# Effusive ceiling on the etch rate of aluminium

## Problem

Chlorine etches a model aluminium film at $T$ = 350 K:

$$2\,\mathrm{Al(s)}+3\,\mathrm{Cl_2(g)}\rightarrow\mathrm{Al_2Cl_6(g)}.$$

Each product molecule carries $q=2$ metal atoms.

| Quantity | Value |
|---|---|
| Atomic mass of Al, $m_\mathrm{Al}$ | 26.98 amu |
| Atomic mass of Cl, $m_\mathrm{Cl}$ | 35.45 amu |
| Solid volume per mole of Al, $V_m$ (assumed) | 10 cm³/mol |
| Equilibrium pressure of Al₂Cl₆ over the condensed chloride, $p$ (assumed) | 10 Pa |
| Film thickness, $d$ | 500 nm |
| Target etch rate, $v_t$ | 20 nm/s |
| Gas constant, $R$ | 8.314 J/(mol K) |

Take these premises:

1. The surface is flat and holds a steady amount of chloride. All aluminium leaves as Al₂Cl₆, a classical ideal gas, and none returns from the vacuum.
2. The product equilibrates thermally on the surface before leaving. Its emission flux is fixed by the surface's temperature and composition.
3. The product's molar chemical potential on the surface, $\mu_s$, does not exceed that of the condensed chloride, $\mu_c$, both per mole of Al₂Cl₆.

Find (a) the ceiling on the recession rate, (b) the lower bound on the clearing time, and (c) the lowest equilibrium pressure compatible with the target rate.

## Solution

**Arrival flux.** An ideal gas of molar mass $W$ at pressure $P$ has molar concentration $P/RT$. Its velocity component $u$, counted positive toward the surface, follows the normalised Maxwell distribution

$$f(u)=\sqrt{\frac{W}{2\pi RT}}\,\exp\left(-\frac{Wu^2}{2RT}\right).$$

The moles arriving per unit area and time are

$$Z(P)=\frac{P}{RT}\int_0^\infty u f(u)\,du=\frac{P}{RT}\sqrt{\frac{RT}{2\pi W}}=\frac{P}{\sqrt{2\pi WRT}}.$$

**Emission flux.** Imagine the etching surface under product vapour at the pressure $p_s$ whose chemical potential equals $\mu_s$. Integrating $d\mu=RT\,dP/P$ from $p$ to $p_s$ and using premise 3 gives

$$p_s=p\exp\left(\frac{\mu_s-\mu_c}{RT}\right)\le p.$$

The surface captures a fraction $s\le1$ of the arriving molecules. By detailed balance, emission equals capture, so the emitted molar flux is

$$J=sZ(p_s)\le Z(p).$$

By premise 2, removing the vapour at fixed surface state leaves $J$ unchanged.

**Recession rate.** In time $dt$, an area $A$ loses $qJA\,dt$ moles of aluminium, which occupied a volume $qV_mJA\,dt$. The surface therefore recedes at $v=qV_mJ$, and

$$\boxed{v\le v_\mathrm{max}=\frac{qV_m\,p}{\sqrt{2\pi WRT}}}$$

Equality requires $s=1$ and $\mu_s=\mu_c$.

**(a) Ceiling.** With Avogadro's constant $N_A$,

$W=N_A(2m_\mathrm{Al}+6m_\mathrm{Cl})$ = 0.2667 kg/mol,

$\sqrt{2\pi WRT}$ = 69.83 kg m/(s mol).

Since 1 Pa = 1 kg/(m s²),

$Z(p)$ = (10 Pa)/[69.83 kg m/(s mol)] = 0.1432 mol/(m² s).

The model's ceiling is

$v_\mathrm{max}$ = 2 × (1.00 × 10⁻⁵ m³/mol) × [0.1432 mol/(m² s)] = **2860 nm/s**.

**(b) Clearing time.** Because $v\le v_\mathrm{max}$ throughout the etch,

$t\ge d/v_\mathrm{max}$ = (500 nm)/(2860 nm/s) = **0.175 s**.

**(c) Required pressure.** The ceiling is proportional to $p$, so $v_\mathrm{max}\ge v_t$ requires an equilibrium pressure of at least

$p_\mathrm{min}=v_t\sqrt{2\pi WRT}/(qV_m)$ = **0.0698 Pa**.

The assumed pressure exceeds this threshold, so product volatility permits the target in this model. The surface runs at the target rate when $s\,p_s/p=v_t/v_\mathrm{max}$ = 0.00698.

The ceiling crosses the target rate of 20 nm/s at $p_\mathrm{min}$ = 0.0698 Pa, and at lower equilibrium pressures no surface state allowed by the premises etches fast enough. The figure shows the recession rate $v=(s\,p_s/p)\,v_\mathrm{max}$ against $p$ at $T$ = 350 K and $V_m$ = 10 cm³/mol, for the ceiling and for two surfaces that emit less. Each tenfold drop in $s\,p_s/p$ raises the pressure needed for the target tenfold.

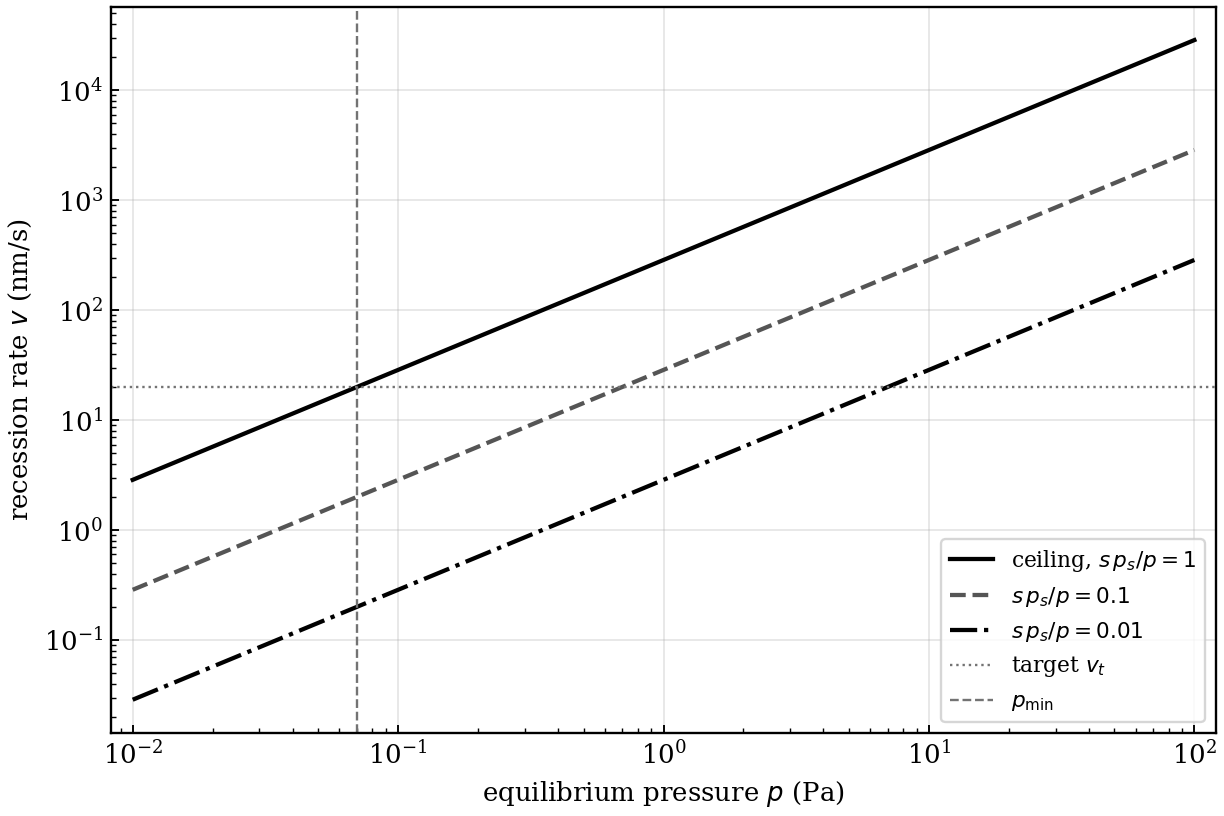

